# Slope-weighted voltage exponent of a SiON/HfSiO stack: inversion from breakdown data

## Premises and notation

- Layer 1 is thin SiON and layer 2 is thick HfSiO. Both are divided into cubic cells of edge $\ell$. A column through the stack holds $n_1=d_1/\ell$ cells of SiON and $n_2=d_2/\ell$ cells of HfSiO, where $d_i$ is the layer thickness.
- At stress time $t$ a cell of layer $i$ is defective with probability $p_i=(t/\tau_i)^{a_i}$, with $p_i\ll1$ (low density). Cells are independent.
- The stack breaks down when one straight column has all its cells defective. Sideways paths are not counted. The gate area holds $N$ columns.
- The generation time follows a power law in the layer voltage. Each layer takes a fixed fraction $\kappa_i$ of the stack voltage $V$, so
$$\tau_i=C_i(\kappa_iV)^{-m_i}\propto V^{-m_i}.$$
- The fractions $\kappa_i$ may differ from stack to stack. They change the prefactor of $\tau_i$ and leave $m_i$ alone. The parameters $a_i$ and $m_i$ are common to all stacks and voltages.

Voltages are positive magnitudes.

## Forward model

A column is fully defective with probability $P=p_1^{n_1}p_2^{n_2}$. The failed fraction $F$ of capacitors obeys $1-F=(1-P)^N$, hence
$$-\ln(1-F)=-N\ln(1-P)=N\left(P+\tfrac12P^2+\dots\right)\simeq NP .$$

Insert the occupancies:
$$-\ln(1-F)=N\left(\frac{t}{\tau_1}\right)^{a_1n_1}\left(\frac{t}{\tau_2}\right)^{a_2n_2}.$$

This is a Weibull law $-\ln(1-F)=(t/\eta)^\beta$ with slope
$$\beta=a_1n_1+a_2n_2 .$$

Setting the right side to 1 at $t=\eta$ gives the scale time,
$$\ln\eta=\frac{-\ln N+a_1n_1\ln\tau_1+a_2n_2\ln\tau_2}{\beta}.$$

Differentiate with respect to $\ln V$, using $d\ln\tau_i/d\ln V=-m_i$:
$$\eta\propto V^{-m},\qquad m=\frac{a_1n_1m_1+a_2n_2m_2}{a_1n_1+a_2n_2}.$$

Each layer enters with its own share of the Weibull slope. At fixed $n_1$,
$$\frac{\partial m}{\partial n_2}=\frac{a_1n_1\,a_2\,(m_2-m_1)}{\beta^2},$$
so a measured $m$ that falls with HfSiO thickness means $m_2<m_1$.

## Data

The following values were made for this exercise and rounded as data are. Three stacks share a SiON thickness of 1.0 nm and a gate area of 10⁹ nm². The cell edge is an assumed model parameter, $\ell=$ 1.0 nm, so $n_1=1$. Subscripts $l$ and $h$ mark the lower and higher stress voltage.

| Stack | $d_2$ (nm) | $n_2$ | $V_l$ (V) | $\eta_l$ (s) | $V_h$ (V) | $\eta_h$ (s) | $\beta$ |
|---|---|---|---|---|---|---|---|
| A | 2.0 | 2 | 1.9 | 3450 | 2.2 | 30.4 | 1.62 ± 0.03 |
| B | 4.0 | 4 | 3.1 | 2170 | 3.6 | 30.5 | 2.37 ± 0.04 |
| C | 6.0 | 6 | 4.4 | 1410 | 5.1 | 29.9 | 3.22 ± 0.05 |

Each $\ln\eta$ has standard error $\sigma_t=$ 0.02. All quoted errors include rounding and are taken as independent. Each $\beta$ is a joint value for both voltages.

**Problem.** Find $a_1$, $a_2$, $m_1$, $m_2$ and their standard errors. Then predict $\beta$ and $m$ for 3.0 nm of HfSiO on the same SiON.

## Step 1: exponent of each stack

For stack $j$, two voltages give
$$m_j=\frac{\ln(\eta_{l,j}/\eta_{h,j})}{L_j},\qquad L_j=\ln\frac{V_{h,j}}{V_{l,j}},\qquad \sigma_{m,j}=\frac{\sqrt2\,\sigma_t}{L_j}.$$

The factor $\sqrt2$ comes from adding two independent errors in $\ln\eta$.

| Stack | $m_j$ | $\sigma_{m,j}$ | $\beta_jm_j$ |
|---|---|---|---|
| A | 32.28 | 0.19 | 52.29 |
| B | 28.52 | 0.19 | 67.59 |
| C | 26.10 | 0.19 | 84.05 |

The exponent falls from A to C, hence $m_2<m_1$.

## Step 2: two straight lines

The exponent $m$ is a ratio in $n_2$, but $\beta$ and the product $\beta m$ are both linear. With $x=n_2$,
$$\beta=a_1n_1+a_2x,\qquad \beta m=a_1n_1m_1+a_2m_2x .$$

The intercepts yield $a_1n_1$ and $a_1n_1m_1$. The gradients yield $a_2$ and $a_2m_2$. Four numbers fix four unknowns.

Fit both lines by least squares with equal weights. For data $y_j$ at $x_j$, let $\bar x$ be the mean of the $x_j$ and $S=\sum_j(x_j-\bar x)^2$. The fitted gradient and the fitted value at $x$ are
$$\sum_jv_jy_j,\quad v_j=\frac{x_j-\bar x}{S};\qquad \sum_jw_j(x)y_j,\quad w_j(x)=\frac13+(x-\bar x)v_j .$$

For $x_j=2,4,6$: $\bar x=4$ and $S=8$, so
$$v=\left(-\tfrac14,\,0,\,\tfrac14\right),\qquad w(0)=\left(\tfrac43,\,\tfrac13,\,-\tfrac23\right).$$

The estimators follow:
$$a_1n_1=\sum_jw_j(0)\beta_j,\qquad a_2=\sum_jv_j\beta_j,$$
$$m_1=\frac{\sum_jw_j(0)\beta_jm_j}{\sum_jw_j(0)\beta_j},\qquad m_2=\frac{\sum_jv_j\beta_jm_j}{\sum_jv_j\beta_j}.$$

Error-free data return the true parameters, because both lines then pass through all their points.

## Step 3: how the errors carry through

Both exponents have the form
$$M=\frac{\sum_jg_j\beta_jm_j}{D},\qquad D=\sum_jg_j\beta_j,$$
with $g=w(0)$ for $m_1$ and $g=v$ for $m_2$. Differentiate the quotient:
$$\frac{\partial M}{\partial m_j}=\frac{g_j\beta_j}{D},\qquad
\frac{\partial M}{\partial\beta_j}=\frac{g_j(m_j-M)}{D}.$$

The second derivative formula contains $m_j-M$ because $\beta_j$ stands in numerator and denominator. Treating the two fitted lines as independent would lose this term. To first order in the errors,
$$\sigma_M^2=\frac1{D^2}\sum_jg_j^2\left[\beta_j^2\sigma_{m,j}^2+(m_j-M)^2\sigma_{\beta,j}^2\right].$$

The first term carries the errors of the times, the second those of the Weibull slopes. For the slope parameters the estimators are linear:
$$\sigma_{a_1}^2=\frac1{n_1^2}\sum_jw_j(0)^2\sigma_{\beta,j}^2,\qquad
\sigma_{a_2}^2=\sum_jv_j^2\sigma_{\beta,j}^2 .$$

## Result

| Parameter | Value | Standard error |
|---|---|---|
| $a_1$ (SiON) | 0.80 | 0.05 |
| $a_2$ (HfSiO) | 0.400 | 0.015 |
| $m_1$ (SiON) | 45.1 | 1.3 |
| $m_2$ (HfSiO) | 19.8 | 0.5 |

Split of the variances:

- For $m_1$, the Weibull slopes contribute 66 % and the times the rest. Better slopes are the first need.
- For $m_2$, the slopes contribute 33 %. Here better times, or a wider ratio $V_h/V_l$, are the first need.

**Role of the assumed cell edge.** Written in thickness, the gradients are $a_2/\ell$ and $a_2m_2/\ell$, and the intercepts contain $a_1d_1/\ell$ and $a_1d_1m_1/\ell$. The data fix $a_i/\ell$. A different assumed $\ell$ rescales $a_1$ and $a_2$ in proportion, while $m_1$ and $m_2$ stay put.

## Checks

**Straightness.** Three points on a line leave one test per line. With equal spacing it is
$$r_y=y_B-\tfrac12(y_A+y_C),\qquad \sigma_r^2=\sigma_{y,B}^2+\tfrac14(\sigma_{y,A}^2+\sigma_{y,C}^2).$$

For $y=\beta$: $r=$ -0.050, $\sigma_r=$ 0.049. For $y=\beta m$, with $\sigma_y^2=\beta^2\sigma_m^2+m^2\sigma_\beta^2$: $r=$ -0.57, $\sigma_r=$ 1.51. Both residuals lie within two standard errors, so the data do not contradict the model at that level.

**Density.** At $t=\eta$ the forward model gives $P\simeq1/N$. The geometric mean of the occupancies in one column is therefore $N^{-1/(n_1+n_2)}$. For stack C it is 0.052, below one tenth. This mean does not bound each layer separately, so $p_1\ll1$ and $p_2\ll1$ remain premises.

**Voltage offset.** Suppose that a voltage $\delta$ drops outside the stack, so that the stack voltage is $V-\delta$. To first order in $\delta$,
$$\Delta m_j=-\,m_j\,\frac{\delta}{L_j}\left(\frac1{V_{l,j}}-\frac1{V_{h,j}}\right),\qquad
\Delta M=\frac1D\sum_jg_j\beta_j\,\Delta m_j .$$

Here $\Delta$ means the corrected value minus the uncorrected one. The shifts of the three stacks share one cause, so they add with their signs and not in squares. An assumed $\delta$ of 10 mV changes $m_1$ by -0.36 and $m_2$ by 0.05. Both shifts are smaller than the standard errors above. A common gain error in all voltages cancels in $V_h/V_l$ and changes nothing.

## Prediction for a new thickness

The fitted lines at $x=n_2$ give
$$\beta(x)=\sum_jw_j(x)\beta_j,\qquad m(x)=\frac{\sum_jw_j(x)\beta_jm_j}{\sum_jw_j(x)\beta_j}.$$

This has the form of $M$ with $g=w(x)$, so the same variance formula applies. It works from the data directly, and the correlations among the fitted parameters are thereby included.

For $x=3$: $w=\left(\tfrac7{12},\tfrac13,\tfrac1{12}\right)$, and

- $\beta=$ 2.00 ± 0.02,
- $m=$ 30.0 ± 0.1.

The error of $m$ is smaller than that of $m_1$ or $m_2$. The reason lies in the geometry of the fit: $m_1$ is the value of $m(x)$ extrapolated to $x=0$, and $m_2$ is its limit for $x\to\infty$, whereas $x=3$ lies between measured stacks.

The HfSiO thickness $d_2=x\ell$ is varied in the plot of the fitted $m(x)$, with the SiON thickness held at 1.0 nm and the cell edge at 1.0 nm. The curve starts at $m_1$ for zero HfSiO thickness, passes close to the exponents of the three measured stacks and flattens towards $m_2$, which it has not reached at the right edge.

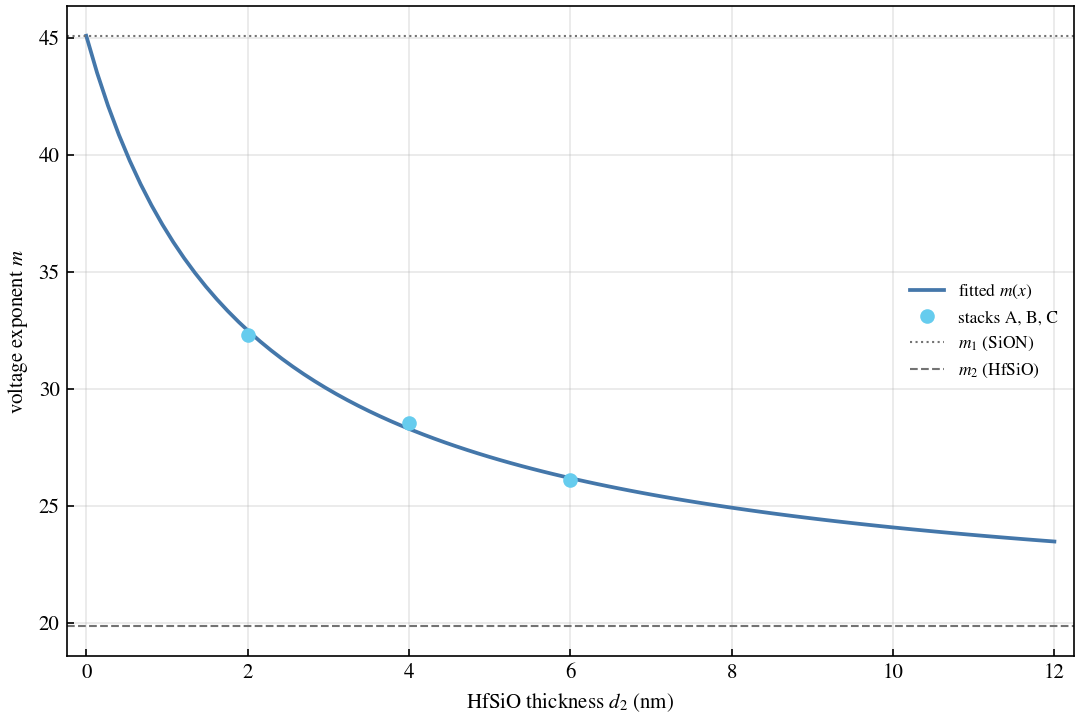

For a change of stress from $V_a$ to $V_b$, the predicted lifetime ratio is
$$\frac{\eta(V_b)}{\eta(V_a)}=\left(\frac{V_a}{V_b}\right)^m,$$
and the error of $m$ contributes $\sigma_m|\ln(V_a/V_b)|$ to the error of its logarithm. The ratio rests on the premise that the power laws and the fractions $\kappa_i$ hold from $V_a$ to $V_b$.